# How fast the triangle series converges when all powers are odd

A three-electron integral whose three interelectronic distances all carry odd powers becomes an infinite series over one angular index $q$. This guide derives the decay of its terms and the form of its tail. At each **Predict** line, stop and answer before reading on.

## 1. Premises and conventions

Lengths are in units of the Bohr radius $a_0$. The integral is

$$I=\int d^3r_1\,d^3r_2\,d^3r_3\;\phi_1(r_1)\phi_2(r_2)\phi_3(r_3)\;r_{12}^{\,j_{12}}\,r_{23}^{\,j_{23}}\,r_{31}^{\,j_{31}} .$$

- Each power is odd and at least $-1$. Their sum is $J=j_{12}+j_{23}+j_{31}$.
- Each $\phi_i(r)=c_i\,r^{n_i}e^{-\alpha_i r}$ is spherical, with $c_i>0$, $\alpha_i>0$ and integer $n_i\ge 0$.
- The shifted index is $\lambda=q+\tfrac12$, so $2q+1=2\lambda$.

## 2. From the integral to one sum

With $x=\ln(r_1/r_2)$ and $\theta$ the angle between $\mathbf r_1$ and $\mathbf r_2$,

$$r_{12}^{\,j}=(r_1r_2)^{j/2}\,(2\cosh x-2\cos\theta)^{j/2}=(r_1r_2)^{j/2}\sum_{q\ge0} g_{j,q}(|x|)\,P_q(\cos\theta).$$

This defines the coefficients $g_{j,q}$.

**Predict:** three such expansions are multiplied. How many of the three indexes survive the angular integration?

One. The addition theorem gives

$$\int d\Omega_2\,P_l(\hat r_1\!\cdot\!\hat r_2)P_m(\hat r_2\!\cdot\!\hat r_3)=\delta_{lm}\frac{4\pi}{2l+1}P_l(\hat r_1\!\cdot\!\hat r_3).$$

Multiplying by $P_n(\hat r_3\cdot\hat r_1)$ and integrating over the other two directions gives $\delta_{lm}\delta_{ln}(4\pi)^3/(2l+1)^2$. Hence $I=\sum_q T(q)$, where $T(q)$ contains the factor $(4\pi)^3/(4\lambda^2)$ and a radial integral over three functions $g$. The exchange of sum and radial integration is justified at the end of Section 3.

## 3. The radial functions

For $j=-1$ the Legendre generating function gives $r_<^q/r_>^{q+1}=(r_1r_2)^{-1/2}e^{-\lambda|x|}$, so

$$g_{-1,q}(x)=e^{-\lambda x},\qquad x\ge0 .$$

**Predict:** how can $g_{1,q}$ be obtained from this without a new angular integral?

Differentiate with respect to $x$:

$$\frac{\partial}{\partial x}(2\cosh x-2\cos\theta)^{(j+2)/2}=(j+2)\sinh x\,(2\cosh x-2\cos\theta)^{j/2}.$$

Comparing coefficients of $P_q$ gives $g_{j+2,q}'=(j+2)\sinh x\;g_{j,q}$. The integration constant follows from large $x$. There

$$(2\cosh x-2\cos\theta)^{j/2}=e^{jx/2}(1-2e^{-x}\cos\theta+e^{-2x})^{j/2},$$

and the coefficient of $e^{-mx}$ in the expanded bracket is a polynomial in $\cos\theta$ of degree at most $m$. So $g_{j,q}=O(e^{(j/2-q)x})$, which vanishes at infinity when $q>j/2$. For $q>(j+2)/2$, therefore,

$$g_{j+2,q}(x)=-(j+2)\int_x^\infty \sinh y\;g_{j,q}(y)\,dy. \tag{1}$$

For example,

$$g_{1,q}(x)=-\frac12\left[\frac{e^{-(\lambda-1)x}}{\lambda-1}-\frac{e^{-(\lambda+1)x}}{\lambda+1}\right].$$

**The exchange.** Equation (1) shows that $g_{j,q}$ has the fixed sign $(-1)^{(j+1)/2}$ once $q>j/2$. It is then a finite combination of exponentials $e^{-(\lambda+m)x}$ with coefficients bounded at large $\lambda$. For three different radii the Legendre series thus converge uniformly in the angles, and the angular integration may be done term by term. Beyond finitely many $q$ all terms have one sign, so monotone convergence allows term-by-term radial integration. The first few terms are finite, because the $P_q$ coefficient of $r_{12}^{\,j}$ is at most $(2q+1)(r_1+r_2)^j$ in size for $j\ge1$, and at most $1/r_>$ for $j=-1$.

## 4. Scaling at large $\lambda$

Set $x=s/\lambda$.

**Predict:** each use of (1) raises $j$ by 2. How many powers of $1/\lambda$ does it add?

Two: one from $dy=dt/\lambda$ and one from $\sinh(t/\lambda)\approx t/\lambda$. In full, (1) reads

$$\lambda^{j+3}g_{j+2,q}(s/\lambda)=-(j+2)\int_s^\infty \lambda\sinh(t/\lambda)\;\lambda^{j+1}g_{j,q}(t/\lambda)\,dt .$$

Since $\lambda\sinh(t/\lambda)=t+t^3/(6\lambda^2)+\dots$ contains even powers of $1/\lambda$ alone, induction from $j=-1$ gives

$$g_{j,q}(s/\lambda)=\lambda^{-(j+1)}\left[G_j(s)+O(\lambda^{-2})\right], \tag{2}$$

with all corrections in powers of $\lambda^{-2}$, and

$$G_{-1}(s)=e^{-s},\qquad G_{j+2}(s)=-(j+2)\int_s^\infty t\,G_j(t)\,dt .$$

Thus $G_1(s)=-(1+s)e^{-s}$.

The expansion can be integrated because its errors are controlled. From $\lambda\sinh(t/\lambda)\le t\,e^{t/\lambda}$, the scaled function $\lambda^{j+1}|g_{j,q}(s/\lambda)|$ is bounded by a polynomial in $s$ times $e^{-s/2}$ for $\lambda\ge j+1$ and $q>j/2$. The Taylor remainders of $\sinh$ obey bounds of the same kind, with the corresponding power of $1/\lambda$ in front.

## 5. The decay law

Write $r_1=r$, $r_2=re^{x}$, $r_3=re^{y}$. Then $d\ln r_1\,d\ln r_2\,d\ln r_3=d\ln r\,dx\,dy$, and

$$T(q)=\frac{(4\pi)^3}{4\lambda^2}\iint F(x,y)\,g_{j_{12},q}(|x|)\,g_{j_{23},q}(|x-y|)\,g_{j_{31},q}(|y|)\,dx\,dy, \tag{3}$$

$$F(x,y)=\int_0^\infty h_1(r)\,h_2(re^x)\,h_3(re^y)\,\frac{dr}{r},\qquad h_i(r)=r^{p_i}\phi_i(r).$$

Here $p_i$ is 3 plus half the sum of the two powers attached to electron $i$, so $p_i\ge2$. Each $h_i$ is bounded, as are its repeated derivatives under $r\,d/dr$, and $h_1/r$ is integrable. Therefore $F$ and all its derivatives are bounded. Because $p_1+p_2+p_3=9+J$,

$$F(0,0)=\int_0^\infty r^{J+8}\phi_1\phi_2\phi_3\,dr .$$

**Predict:** substitute $x=s/\lambda$, $y=t/\lambda$ and count the powers of $1/\lambda$.

| Source | Power of $1/\lambda$ |
|---|---|
| angular factor | $2$ |
| three radial functions, from (2) | $J+3$ |
| area element $dx\,dy$ | $2$ |
| total | $J+7$ |

The exponential bounds allow the limit inside the integral, so

$$T(q)\sim\frac{A}{\lambda^{J+7}},\qquad A=16\pi^3\,K\int_0^\infty r^{J+8}\phi_1\phi_2\phi_3\,dr, \tag{4}$$

$$K=\iint G_{j_{12}}(|s|)\,G_{j_{23}}(|s-t|)\,G_{j_{31}}(|t|)\,ds\,dt .$$

Each $G_j$ has the fixed sign $(-1)^{(j+1)/2}$. Hence $K$ cannot vanish, and neither can $A$. The leading term comes from radii that agree to within a relative distance of order $1/\lambda$, which is why $A$ contains the three functions at one common radius. Since $\lambda/q\to1$, the law may equally be written $T(q)\sim A\,q^{-(J+7)}$.

**Predict:** is the next term smaller by $1/\lambda$ or by $1/\lambda^2$?

By $1/\lambda^2$. The product of the three $g$ functions is unchanged under $(s,t)\to(-s,-t)$, so the odd Taylor terms of $F(s/\lambda,t/\lambda)$ integrate to zero. The even ones, and the corrections in (2), carry even powers of $1/\lambda$. Thus, for every fixed $m\ge1$,

$$T(q)=\sum_{i=0}^{m-1}\frac{A_i}{\lambda^{J+7+2i}}+O(\lambda^{-(J+7+2m)}),\qquad A_0=A. \tag{5}$$

## 6. The zeta-function tail

The Hurwitz zeta function is $\zeta(\sigma,a)=\sum_{k\ge0}(k+a)^{-\sigma}$ for $\sigma>1$, $a>0$. If the last included term is $q=N$, the first omitted one has $\lambda=N+\tfrac32$. Summing (5) gives

$$\sum_{q>N}T(q)=\sum_{i=0}^{m-1}A_i\,\zeta\!\left(J+7+2i,\;N+\tfrac32\right)+O(N^{-(J+6+2m)}). \tag{6}$$

**Predict:** what is the leading power of $N$?

A decreasing summand lies between integrals:

$$\frac{a^{1-\sigma}}{\sigma-1}\le\zeta(\sigma,a)\le a^{-\sigma}+\frac{a^{1-\sigma}}{\sigma-1}.$$

With $\sigma=J+7$ and $a=N+\tfrac32$,

$$\sum_{q>N}T(q)\sim\frac{A}{(J+6)\,N^{J+6}} . \tag{7}$$

## 7. The case $(-1,-1,-1)$

Now $J=-3$: the terms fall as $q^{-4}$ and the tail as $N^{-3}$.

**The constant $K$.** The exponent $|s|+|t|+|s-t|$ is twice the spread of the three numbers $0,s,t$. They have $3!$ orderings, each described by two gaps $a,b\ge0$, so

$$K=6\int_0^\infty\!\!\int_0^\infty e^{-2(a+b)}\,da\,db=\frac32 .$$

**A model density.** Take three independent electrons, each with the normalised density $\phi(r)=\alpha^3e^{-\alpha r}/(8\pi)$. Then $I$ is the mean value of $1/(r_{12}r_{23}r_{31})$. Equation (4) gives

$$A=24\pi^3\left(\frac{\alpha^3}{8\pi}\right)^3\frac{5!}{(3\alpha)^6}=\frac{5\alpha^3}{648}.$$

**An independent form of $T(q)$.** Order the radii as $r_1<r_2<r_3$ and multiply by 6. The radial factors combine to $r_1^{2q+2}\,r_2\,r_3^{-2q}$. Put $r_3=R$, $r_2=Rv$, $r_1=Rz$ and integrate over $R$:

$$T(q)=\frac{B}{(2q+1)^2}\int_0^1z^{2q+2}W(z)\,dz,\qquad W(z)=\int_z^1\frac{v\,dv}{(1+v+z)^6},\qquad B=\frac{6\cdot5!}{8}\,\alpha^3 .$$

Writing $v=(1+v+z)-(1+z)$ gives

$$W(z)=\frac14\left[\frac1{(1+2z)^4}-\frac1{(2+z)^4}\right]-\frac{1+z}5\left[\frac1{(1+2z)^5}-\frac1{(2+z)^5}\right].$$

**The second coefficient.** With $z=e^{-w}$ and $v=e^{-m}$,

$$T(q)=\frac{B}{4\lambda^2}\int_0^\infty e^{-2\lambda w}\Phi(w)\,dw,\qquad \Phi(w)=e^{-2w}W(e^{-w})=\int_0^w\frac{dm}{S^6},$$

where $S=e^{(m+w)/3}(1+e^{-m}+e^{-w})$ is a sum of three exponentials whose exponents add to zero.

**Predict:** which order is missing when $S$ is expanded?

The linear one. The squares of the exponents add to $\tfrac23(m^2-mw+w^2)$, so

$$S=3+\tfrac13(m^2-mw+w^2)+O(w^3),\qquad S^{-6}=3^{-6}\left[1-\tfrac23(m^2-mw+w^2)+O(w^3)\right].$$

Integrating over $m$ gives $\Phi(w)=3^{-6}\left[w-\tfrac59w^3+O(w^4)\right]$. Watson's lemma replaces $w^n$ by $n!/(2\lambda)^{n+1}$. The $w^4$ term would give an odd power of $1/\lambda$, which (5) excludes. Hence

$$T(q)=\frac{A}{\lambda^4}\left[1-\frac{5}{6\lambda^2}+O(\lambda^{-4})\right],\qquad A=\frac{B}{16\cdot3^6},\qquad A_1=-\frac56A .$$

This $A$ agrees with the value from (4).

The plot below shows the terms from the integral form, multiplied by $\lambda^4/A$, for $q=1$ to 10; in this ratio $\alpha$ cancels. The points rise towards the leading-term value 1. The two-term form lies clearly below the point at $q=1$ but follows the points closely from $q=3$ on.

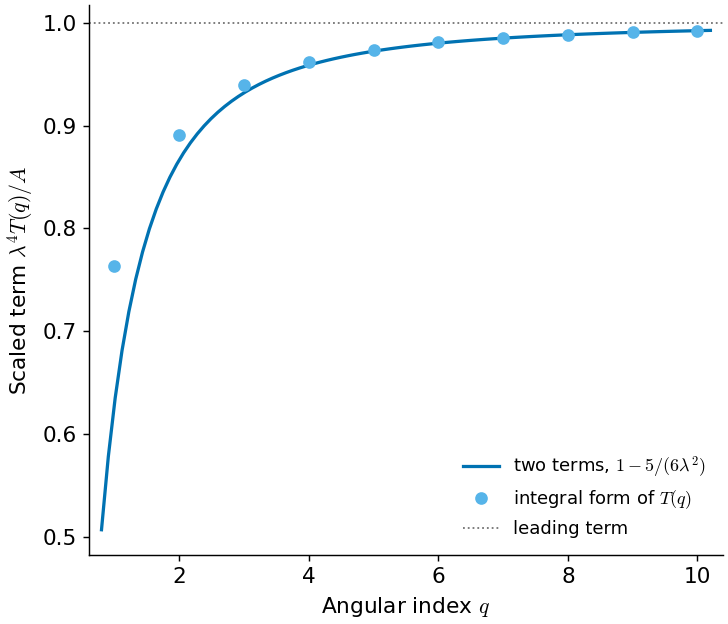

## 8. Numerical illustration

Let the assumed exponent be $\alpha=$ 5 $a_0^{-1}$, and stop the series at $N=10$. Then $A=$ 0.96451 $a_0^{-3}$, and the included terms add to 5.386408 $a_0^{-3}$.

For comparison, the tail can be summed before integration. Use $1/(4\lambda^2)=\int_0^\infty t\,e^{-2\lambda t}dt$ and add the geometric series over $\lambda=N+\tfrac32,\,N+\tfrac52,\dots$:

$$\sum_{q>N}T(q)=B\int_0^\infty\!\!\int_0^\infty t\,\Phi(w)\,\frac{e^{-2(N+1)(w+t)}}{2\sinh(w+t)}\,dw\,dt .$$

Numerically, both ranges are cut at $3/2$, where one variable alone has already reduced the exponential factor to 4.66 × 10⁻¹⁵.

| Tail beyond $N=10$ | Value in $a_0^{-3}$ |
|---|---|
| leading power, $A/(3N^3)$ | 3.21502 × 10⁻⁴ |
| one zeta term, $A\,\zeta(4,N+\tfrac32)$ | 2.40558 × 10⁻⁴ |
| two zeta terms, $A\,\zeta(4,N+\tfrac32)-\tfrac56A\,\zeta(6,N+\tfrac32)$ | 2.39570 × 10⁻⁴ |
| direct double integral | 2.39579 × 10⁻⁴ |

The leading power overestimates this tail by a factor of 1.34. The two-term zeta form agrees with the direct integral to within one part in ten thousand. Adding it to the truncated sum gives

$\langle 1/(r_{12}r_{23}r_{31})\rangle\approx$ 5.386647 $a_0^{-3}$ for this model.